\section{Standing-wave factor for a dipole particle above a surface: limits and scaling}

\subsection{Premises and factor}

A sphere of diameter $d=2a$ and relative permittivity $\varepsilon_p$ has its centre at height $h$ above a flat, isotropic half-space of relative permittivity $\varepsilon_m$. The ambient is vacuum, $k=2\pi/\lambda$, and fields vary as $e^{-i\omega t}$. The sphere responds as a point dipole at its centre, $p=\varepsilon_0\alpha E$, with the quasi-static polarizability $\alpha=4\pi a^3\beta$, $\beta=(\varepsilon_p-1)/(\varepsilon_p+2)$, which presumes $ka\ll1$. The field that the surface returns to the dipole is neglected at first.

Polar angles $\theta_i$ (incidence) and $\theta_s$ (collection) are measured from the normal. For either one write $c=\cos\theta$, $\psi=khc$ and
\begin{equation}
w=\sqrt{\varepsilon_m-\sin^2\theta}=u+i\kappa,\qquad r=\frac{c-w}{c+w},
\end{equation}
with $\kappa\ge0$; $r$ is the s-polarized Fresnel amplitude. At the dipole, the incident and reflected waves add to $E_0e^{-i\psi_i}(1+r_ie^{2i\psi_i})$. In the far field, the direct wave is joined by the wave emitted downward at the same polar angle and reflected, which gives the same bracket with index $s$. For s-polarized incidence and s-polarized collection, with $\phi$ the azimuth between the planes of incidence and scattering, the differential cross-section is
\begin{equation}
\frac{dC}{d\Omega}=k^4a^6|\beta|^2\cos^2\!\phi\;F_iF_s,\qquad F=\left|1+r\,e^{2i\psi}\right|^2 .
\label{eq:main}
\end{equation}
Inserting $r$ and removing a common phase yields
\begin{equation}
F=\frac{4\left[(c\cos\psi+\kappa\sin\psi)^2+u^2\sin^2\psi\right]}{(c+u)^2+\kappa^2}.
\label{eq:F}
\end{equation}

\subsection{Dimensional analysis}

The lengths are $\lambda$, $h$ and $a$. Hence $k^2\,dC/d\Omega$ depends on $ka$, $kh$, the angles and the permittivities. Equation~(\ref{eq:main}) separates these variables: size enters as $(ka)^6$, height through $F_iF_s$. Contact, $h=a$, ties the two together. At fixed wavelength and permittivities the local diameter exponent is then
\begin{equation}
n=\frac{d\ln(dC/d\Omega)}{d\ln d}=6+\frac{d\ln F_i}{d\ln h}+\frac{d\ln F_s}{d\ln h}.
\label{eq:n}
\end{equation}

\subsection{Small height}

Expanding Eq.~(\ref{eq:F}) at fixed $\varepsilon_m$ gives
\begin{equation}
F=\frac{4c^2}{|c+w|^2}\left[1+2\kappa kh+(|w|^2-c^2)(kh)^2+O\!\left((kh)^3\right)\right].
\label{eq:small}
\end{equation}
The leading term is $|1+r|^2$, so $n\to6$ as $d\to0$. For a transparent substrate with $\varepsilon_m>1$, $\kappa=0$ and the first correction becomes $(\varepsilon_m-1)(kh)^2$, independent of angle.

For a lossless metal, $u=0$, Eq.~(\ref{eq:F}) reduces to
\begin{equation}
F=4\sin^2(\psi+\chi),\qquad \tan\chi=c/\kappa .
\label{eq:chi}
\end{equation}
When $kh\ll1$ and $\kappa\gg c$, this is proportional to $(h+\delta)^2$ with $\delta=1/(k\kappa)$: the outside field, extrapolated linearly, vanishes at a depth $\delta$ below the surface.

The perfect mirror is the limit $\kappa\to\infty$ at fixed $h$. There $r=-1$, $F=4\sin^2\psi$, and at contact with $kd\ll1$
\begin{equation}
F_iF_s\to(kd)^4c_i^2c_s^2,\qquad
\frac{dC}{d\Omega}\to k^4a^6(kd)^4|\beta|^2c_i^2c_s^2\cos^2\!\phi .
\label{eq:ten}
\end{equation}
With $a=d/2$ the signal thus falls as the tenth power of $d$ instead of the sixth. Since $2\psi\cot\psi=2-2\psi^2/3+\dots$, the leading correction to the tenth-power exponent is $-2(\psi_i^2+\psi_s^2)/3$. The limits $h\to0$ and $\kappa\to\infty$ do not commute: the first gives the sixth power of $d$, the second followed by the first gives the tenth.

\subsection{Crossovers in diameter}

In the linear regime of a lossless metal,
\begin{equation}
n=6+\frac{2h}{h+\delta_i}+\frac{2h}{h+\delta_s}.
\end{equation}
Setting $n=8$ gives $h^2=\delta_i\delta_s$, hence the lower crossover $d_\times=2\sqrt{\delta_i\delta_s}$. On a perfect mirror the upper crossover, again defined by $n=8$, solves $\psi_i\cot\psi_i+\psi_s\cot\psi_s=1$.

Between them $n$ has a maximum. Let $\Delta$ be the deficit of $n$ from the tenth-power exponent. For $\kappa^{-1}\ll kh\ll1$, Eq.~(\ref{eq:chi}) gives, with $\eta=\kappa_i^{-1}+\kappa_s^{-1}$ and $\gamma=c_i^2+c_s^2$,
\begin{equation}
\Delta\simeq\frac{2\eta}{kh}+\frac{2\gamma}{3}(kh)^2 .
\end{equation}
The derivative vanishes at $(kh)^3=3\eta/(2\gamma)$, where
\begin{equation}
\Delta_{\min}\simeq2\gamma\left(\frac{3\eta}{2\gamma}\right)^{2/3}.
\label{eq:nmax}
\end{equation}
This smallest deficit shrinks as $\kappa^{-2/3}$.

\subsection{Large height and grazing angles}

Now let $h$ vary independently of $d$. From Eq.~(\ref{eq:main}),
\begin{equation}
F=1+|r|^2+2|r|\cos(2\psi+\arg r),
\end{equation}
which has period $\lambda/(2c)$ in $h$ and lies between $(1-|r|)^2$ and $(1+|r|)^2$. For weak reflection the leading departure from unity is linear in $|r|$. Over a height range $H$ with $kHc_i$, $kHc_s$ and $kH|c_i-c_s|$ all large, the oscillating terms average out and
\begin{equation}
\langle F_iF_s\rangle=(1+|r_i|^2)(1+|r_s|^2).
\end{equation}
For $c_i=c_s$ the product of the two cosines adds $2|r|^2$. A perfect mirror therefore gives four for unequal and six for equal polar angles. The crossover lies at $kH|c_i-c_s|\sim1$.

At grazing angles, $c\to0$ with $kh$ fixed, put $w_0=\sqrt{\varepsilon_m-1}=u_0+i\kappa_0$. Then
\begin{equation}
F=4c^2\,\frac{|1-iw_0kh|^2}{|w_0|^2}\left[1-\frac{2u_0c}{|w_0|^2}+O(c^2)\right].
\end{equation}
Each grazing direction contributes a factor $c^2$.

\subsection{Image coupling and finite extent}

On a perfect mirror with $kh\ll1$, the image of the horizontal dipole is $-p$ at distance $2h$. Its field at the particle is $p/[4\pi\varepsilon_0(2h)^3]$, so that
\begin{equation}
\alpha\to\frac{\alpha}{1-\beta a^3/(8h^3)} .
\end{equation}
At contact the signal gains the factor $|1-\beta/8|^{-2}$, which is independent of $d$.

The field also varies across the sphere. For weak contrast, $|\varepsilon_p-1|\ll1$, each volume element radiates independently. In the linear regime of a lossless metal the amplitude is proportional to the volume average
\begin{equation}
\langle(z+\delta_i)(z+\delta_s)\rangle=(h+\delta_i)(h+\delta_s)+\frac{a^2}{5}.
\end{equation}
At contact with a perfect mirror, $\delta=0$, the point-dipole signal is multiplied by $(6/5)^2$. This changes the prefactor of Eq.~(\ref{eq:ten}) and leaves the exponent unchanged.

\subsection{Numbers for an oxide sphere on a metal}

Consider a model oxide sphere with $d=40$~nm touching a model metal at $\lambda=355$~nm. The assumed optical parameters are a sphere index $\sqrt{\varepsilon_p}=1.5$ and $\varepsilon_m=-18+3i$. The azimuth is $\phi=0$, and $kh=ka=0.354$. Equation~(\ref{eq:F}) is evaluated with absorption included.

\begin{center}
\begin{tabular}{lcc}
\hline
 & incidence & collection\\
\hline
$\theta$ (degrees) & 60 & 45\\
$\kappa$ & 4.34 & 4.32\\
$\delta$ (nm) & 13.0 & 13.1\\
$F$, perfect mirror & 0.124 & 0.245\\
$F$, model metal & 0.323 & 0.625\\
\hline
\end{tabular}
\end{center}

The product $F_iF_s$ is 0.202 on the model metal and 0.0304 on the perfect mirror. Field penetration thus raises the signal by a factor of 6.64 over the perfect-mirror value. The cross-section is 0.110~nm$^2$/sr, against 0.543~nm$^2$/sr for the same dipole without a surface.

The lower crossover is $d_\times=26.1$~nm, below the sphere diameter. The local exponent from Eq.~(\ref{eq:n}) is $n=8.33$. Its maximum between the two crossovers is 8.69, at $d=86.4$~nm; subtracting the asymptotic deficit~(\ref{eq:nmax}) from ten gives 8.58. The perfect-mirror upper crossover is at $d=214$~nm, where $ka=1.89$ exceeds unity. It therefore marks a change in the standing-wave factors, outside the quasi-static premise for a touching sphere.

On the model metal the local exponent rises from near six to a maximum and falls again without reaching ten. The figure shows $n$ from Eq.~(\ref{eq:n}) against $d$ for a touching sphere at $\lambda=355$~nm, $\theta_i=60^\circ$ and $\theta_s=45^\circ$, on the model metal, on a metal with $\varepsilon_m=-1000+3i$ and on a perfect mirror. The more strongly reflecting metal has its maximum closer to ten and at a smaller diameter, but its exponent still turns down towards six as $d\to0$, while that of the perfect mirror tends to ten.

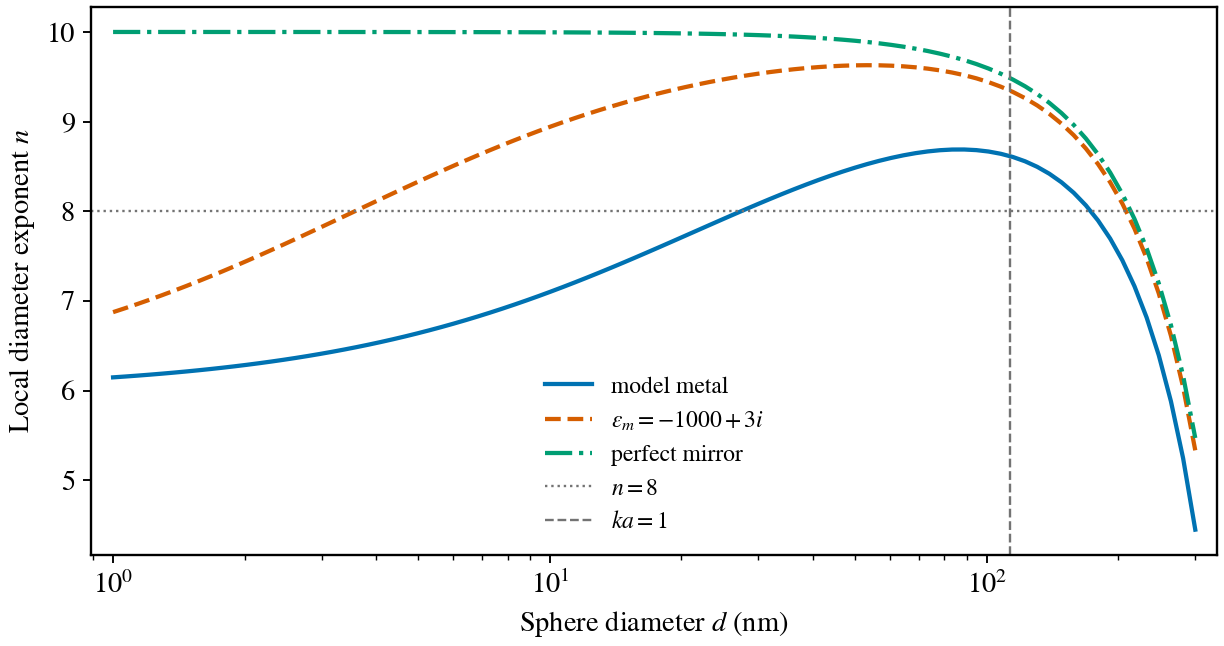

For the assumed sphere index, static image coupling at a perfect mirror multiplies the signal by 1.08. With these parameters the model metal does not reach the tenth-power law between the two crossovers: the maximum exponent there is 8.69.